Dear colleague,

You asked whether the exchange splitting of a weak ferromagnet such as ZrZn$_2$ can outlive its net moment above $T_c$. The answer depends on how fast the exchange field turns in space compared with how fast an electron's spin can follow it. The seven problems below build the energy of a slowly turning field, find the condition for following, and apply both to a model weak ferromagnet. The model's parameters are assumed, so its numbers describe the model and not the compound.

**Conventions.** An electron with band energy $\varepsilon(\mathbf k)$ feels a static exchange field of fixed magnitude and variable direction $\hat{\mathbf n}(\mathbf r)$:
$$H=\varepsilon(-i\nabla)-\tfrac{\Delta}{2}\,\hat{\mathbf n}(\mathbf r)\cdot\boldsymbol\sigma ,\qquad \Delta>0 .$$
"Up" means spin along the local $\hat{\mathbf n}$, which is the lower state. Spin-orbit coupling is absent, the crystal is cubic with inversion symmetry, and $n_\uparrow,n_\downarrow$ are electron densities. Subscripts $z$ on $\varepsilon$ denote derivatives with respect to $k_z$, so $\varepsilon_z=\hbar v_z$.

## Problem 1. Turn to the local axis

Let the field form a spiral, $\hat{\mathbf n}=(\cos qz,\sin qz,0)$. Remove its position dependence.

**Solution.** Write $\psi=U\varphi$ with $U=e^{-i\sigma_z qz/2}$. Then
$$U^\dagger(\hat{\mathbf n}\cdot\boldsymbol\sigma)U=\sigma_x .$$
The field now points along a fixed axis. The price is a spin-dependent shift of the wave vector, because $U$ multiplies the two spin components by $e^{\mp iqz/2}$:
$$H_{\mathbf k}=\varepsilon\!\left(\mathbf k-\tfrac12\sigma_z q\hat{\mathbf z}\right)-\tfrac{\Delta}{2}\sigma_x .$$
This is a two-by-two matrix for each $\mathbf k$. The spiral has become a uniform problem.

## Problem 2. Find the two energies

Diagonalise $H_{\mathbf k}$ and expand to second order in $q$.

**Solution.** Let $\varepsilon_\pm=\varepsilon(\mathbf k\pm\tfrac12 q\hat{\mathbf z})$ and $w=\varepsilon_+-\varepsilon_-$. The eigenvalues are
$$E_{\uparrow,\downarrow}=\frac{\varepsilon_++\varepsilon_-}{2}\mp\frac12\sqrt{\Delta^2+w^2}.$$
For small $q$ the mean is $\varepsilon+q^2\varepsilon_{zz}/8$, and $w=q\varepsilon_z=\hbar v_zq$ to leading order. If also $|w|\ll\Delta$, the root can be expanded:
$$E_{\uparrow,\downarrow}=\varepsilon\mp\frac{\Delta}{2}+q^2\left[\frac{\varepsilon_{zz}}{8}\mp\frac{\varepsilon_z^2}{4\Delta}\right].$$
The first term in the bracket comes from band curvature. The second is the repulsion of the two levels, which lowers the up state and raises the down state. There is no term linear in $q$.

## Problem 3. Add up the electrons

Find $A$ in the energy density $A(\nabla\hat{\mathbf n})^2$, where $(\nabla\hat{\mathbf n})^2=\sum_i(\partial_i\hat{\mathbf n})^2$.

**Solution.** Work at fixed temperature $T$ and chemical potential $\mu$. Each state contributes $-k_BT\ln[1+e^{-(E-\mu)/k_BT}]$ to the grand potential, and the derivative of this with respect to $E$ is the Fermi function $f$. An energy shift of order $q^2$ therefore costs $f$ times the shift.

The interaction is treated in mean field. It adds $\Delta^2/4I$ per volume, with $I$ the exchange constant, and this term does not depend on $q$. The uniform state is stationary in $\Delta$, so letting $\Delta$ relax changes the energy at order $q^4$. The moment also stays parallel to the field. $H_{\mathbf k}$ contains no $\sigma_y$, and its $\sigma_z$ part changes sign under $\mathbf k\to-\mathbf k$, so the mean spin lies along $\sigma_x$.

For the spiral $(\nabla\hat{\mathbf n})^2=q^2$, hence
$$A=\frac1V\sum_{\mathbf k}\left[(f_\uparrow+f_\downarrow)\frac{\varepsilon_{zz}}{8}-(f_\uparrow-f_\downarrow)\frac{\varepsilon_z^2}{4\Delta}\right],$$
with $f_{\uparrow,\downarrow}$ taken at $\varepsilon\mp\Delta/2$. Cubic symmetry lets us replace $\varepsilon_{zz}$ by $\nabla^2\varepsilon/3$ and $\varepsilon_z^2$ by $|\nabla\varepsilon|^2/3$ in the sums:
$$\boxed{A=\frac{1}{12V}\sum_{\mathbf k}\left[\frac{f_\uparrow+f_\downarrow}{2}\nabla^2\varepsilon-\frac{f_\uparrow-f_\downarrow}{\Delta}|\nabla\varepsilon|^2\right]}$$

The spiral suffices to fix $A$ for any slow texture. Spin-rotation and cubic symmetry leave $(\nabla\hat{\mathbf n})^2$ as the one invariant of second order in gradients, up to total derivatives.

## Problem 4. Translate $A$ into a spin-wave stiffness

A uniform ferromagnet is tilted slightly and released. Find $D$ in $\hbar\omega=Dq^2$, assuming that the moment keeps its magnitude and follows the field during the slow precession.

**Solution.** The density of spin angular momentum is $s\hat{\mathbf n}$ with $s=\hbar(n_\uparrow-n_\downarrow)/2$. The energy $\mathcal E=\int A(\nabla\hat{\mathbf n})^2\,d^3r$ acts on it like a field $-\delta\mathcal E/\delta\hat{\mathbf n}$, so
$$\frac{s}{2}\,\partial_t\hat{\mathbf n}=A\,\hat{\mathbf n}\times\nabla^2\hat{\mathbf n}.$$
Put $\hat{\mathbf n}\approx(a,b,1)$ with $a,b$ small and of wave vector $q$:
$$s\dot a=2Aq^2b,\qquad s\dot b=-2Aq^2a .$$
Thus $\omega=2Aq^2/s$, which gives
$$A=\frac{D(n_\uparrow-n_\downarrow)}{4},$$
$$\boxed{D=\frac{1}{3(n_\uparrow-n_\downarrow)V}\sum_{\mathbf k}\left[\frac{f_\uparrow+f_\downarrow}{2}\nabla^2\varepsilon-\frac{f_\uparrow-f_\downarrow}{\Delta}|\nabla\varepsilon|^2\right]}$$

## Problem 5. Lose the net moment, keep the splitting

The spiral has no net moment, since $\hat{\mathbf n}$ averages to zero over one turn. How much exchange splitting do its electrons still have?

**Solution.** Ask how well each state is polarised along the local axis. Since $\Delta$ multiplies $-\tfrac12\hat{\mathbf n}\cdot\boldsymbol\sigma$ in $H$, the Hellmann–Feynman theorem gives for the up state
$$p=\langle\hat{\mathbf n}\cdot\boldsymbol\sigma\rangle=-2\frac{\partial E_\uparrow}{\partial\Delta}=\frac{\Delta}{\sqrt{\Delta^2+w^2}} .$$
The down state has $-p$. The exchange energies of the pair are $\mp\Delta p/2$, so the exchange part of their separation is $\Delta p$. The full separation $\sqrt{\Delta^2+w^2}$ is larger, but the rest of it is band energy.

The splitting thus stays close to $\Delta$ when $|w|\ll\Delta$. For all directions of motion on a Fermi surface with speed $v_F$, this is guaranteed by
$$\boxed{\hbar v_Fq\ll\Delta}$$
In a general smooth texture, an electron sees the axis turn at the rate $|(\mathbf v\cdot\nabla)\hat{\mathbf n}|$, which takes the place of $|v_z|q$.

Now consider a state above $T_c$. Suppose that the field keeps its magnitude $\Delta$, that its directions are disordered and average to zero, and that it is static with wave vectors obeying the boxed condition. Then the net moment is zero and the local splitting survives. The condition does not show that $\Delta$ keeps its magnitude above $T_c$. That is a separate premise.

## Problem 6. Take the weak limit

Evaluate $A$ and $D$ at $T=0$ for a parabolic band $\varepsilon=\frac{\hbar^2k^2}{2m}$ with small splitting.

**Solution.** Let $E_0$ be the chemical potential above the band bottom, $k_0=\sqrt{2mE_0}/\hbar$, and $\delta=\Delta/2E_0\ll1$. The two spin populations fill spheres up to kinetic energies $E_0(1\pm\delta)$, so
$$n_{\uparrow,\downarrow}=\frac{k_0^3}{6\pi^2}(1\pm\delta)^{3/2}.$$
Their kinetic energy densities are $\tfrac35n_{\uparrow,\downarrow}E_0(1\pm\delta)$. With $\nabla^2\varepsilon=3\hbar^2/m$ and $|\nabla\varepsilon|^2=2\hbar^2\varepsilon/m$, Problem 3 gives
$$A=\frac{\hbar^2}{12m}\frac{k_0^3}{6\pi^2}\,B,$$
$$B=\tfrac32\left[(1+\delta)^{3/2}+(1-\delta)^{3/2}\right]-\tfrac{3}{5\delta}\left[(1+\delta)^{5/2}-(1-\delta)^{5/2}\right].$$
Expand both parts:
$$B=\left(3+\frac{9}{8}\delta^2\right)-\left(3+\frac{3}{8}\delta^2\right)+\dots=\tfrac34\delta^2+\dots$$
The leading parts cancel, and the stiffness is what remains. With $n_\uparrow-n_\downarrow\approx3\delta k_0^3/6\pi^2$,
$$A\approx\frac{\hbar^2\delta^2}{16m}\,\frac{k_0^3}{6\pi^2},\qquad D\approx\frac{\hbar^2\delta}{12m}.$$
The wave vector at which $\hbar v_Fq$ equals $\Delta$, with $v_F=\hbar k_0/m$, is
$$q_c=\frac{\Delta}{\hbar v_F}=\delta k_0 .$$
It shrinks in proportion to the splitting. At fixed $E_0$ and $m$, a weaker magnet therefore needs a slower rotation if its electrons are to follow.

## Problem 7. Apply it to the weak ferromagnet

As a stand-in for ZrZn$_2$, take the parabolic band with assumed parameters: $m=$ 3 electron masses, $E_0=$ 1 eV and $\Delta=$ 50 meV. Let the direction of the field vary with an assumed wave vector $q=$ 1 nm$^{-1}$. Do the electrons follow? Does the energy $Aq^2$ still hold?

**Solution.** *The condition.* The formulas of Problem 6 give:

| Quantity | Value |
|---|---|
| $\delta$ | 0.0250 |
| $\hbar v_F$ | 0.225 eV nm |
| $q_c$ | 0.222 nm$^{-1}$ |
| length of one turn at $q_c$ | 28.3 nm |
| $A$ | 0.0117 meV/nm |
| $D$ | 0.0529 meV nm$^2$ |

At the assumed $q$, the energy $\hbar v_Fq$ is 225 meV, and its ratio to the splitting is
$$x=\frac{\hbar v_Fq}{\Delta}=\;$$ 4.51.

This exceeds one, so the adiabatic condition fails.

*The splitting.* For a parabolic band $w=\hbar v_zq$ holds at any $q$. An electron moving along the spiral axis at $v_F$ has $p=1/\sqrt{1+x^2}=$ 0.217. Its exchange splitting is 10.8 meV instead of $\Delta$. An electron moving at right angles to the axis sees no rotation and keeps $p=1$. Averaged over the directions of a sphere with speed $v_F$,
$$\bar p=\int_0^1\frac{du}{\sqrt{1+x^2u^2}}=\frac{\sinh^{-1}x}{x},$$
which is 0.490 here. The electrons no longer share one local splitting $\Delta$.

How slow would the rotation have to be? If you tolerate a loss of 0.01 in $p$ for motion along the axis, then $q$ must stay below 0.0316 nm$^{-1}$. One full turn then takes at least 199 nm.

*The spin wave.* In the uniform ferromagnet the Fermi spheres have radii $k_\uparrow$ and $k_\downarrow$. Displaced by $q$, their surfaces intersect when $k_\uparrow-k_\downarrow<q<k_\uparrow+k_\downarrow$, which is the case here. An electron can then flip its spin and take up $q$ at zero energy cost. Such flips cover a continuous range of energies from zero to at least $\Delta+\hbar v_Fq$, and $Dq^2=$ 0.0529 meV lies within it. At this $q$, $Dq^2$ is therefore not the energy of a mode separated from single-electron spin flips.

*The static energy.* Problem 2 expanded each state in $w/\Delta$, and that step is no longer allowed. So sum the unexpanded energies at $T=0$, with $\Delta$ and $\mu=E_0$ fixed. Let $\kappa=q/k_0$ and $u=k_z/k_0$. Integrating over the two transverse wave-vector components leaves
$$\Omega(q)=-\frac{E_0k_0^3}{8\pi^2}\sum_{s=\pm1}\int_0^{u_s}\left[1-u^2-\tfrac{\kappa^2}{4}+s\sqrt{\delta^2+\kappa^2u^2}\right]^2du,$$
$$u_s^2=1+\tfrac{\kappa^2}{4}+s\sqrt{\kappa^2+\delta^2}.$$
The upper limits are where the square bracket vanishes. Evaluated numerically, $[\Omega(q)-\Omega(0)]/Aq^2$ is 1.001. In this model the static cost of the spiral is still close to $Aq^2$, although electrons moving along its axis at $v_F$ do not follow it.

The comparison of the static energy with $Aq^2$ is extended in the figure to a range of $q$, with $m=$ 3 electron masses, $E_0=$ 1 eV and $\Delta=$ 50 meV held fixed, and set beside the local polarisation of electrons with speed $v_F$. As $q$ passes through $q_c$, the polarisation falls, most strongly for motion along the axis, while the energy ratio stays close to one.

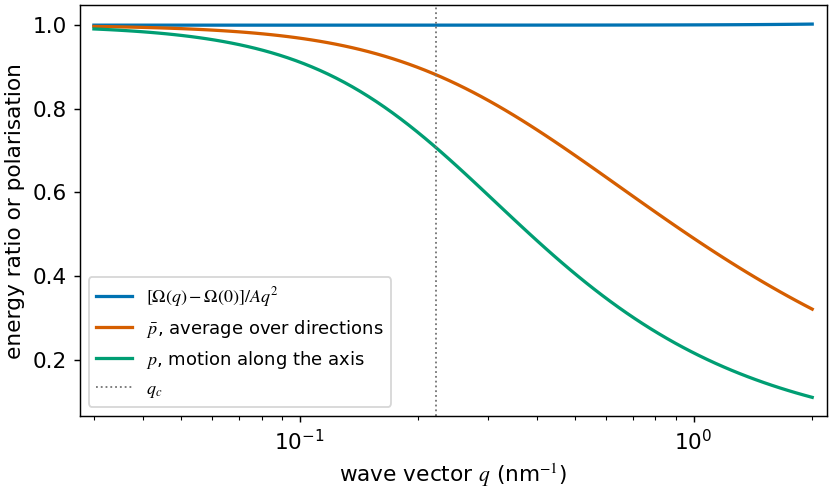

So keep two questions apart when you plan a measurement on the compound. A static stiffness that fits $Aq^2$ does not show that the electrons are split along the local axis, as this model demonstrates. To check the adiabatic condition you need three quantities for the compound itself: the splitting $\Delta$, the Fermi velocity of the electrons you probe, and the wave vectors present in the direction of the exchange field above $T_c$. Form $\hbar v_Fq/\Delta$ from them. If it is small, and if the field keeps its magnitude and is static, the local splitting survives the loss of the net moment. If it is as large as in the model, the picture of bands split by $\Delta$ along a local axis does not apply.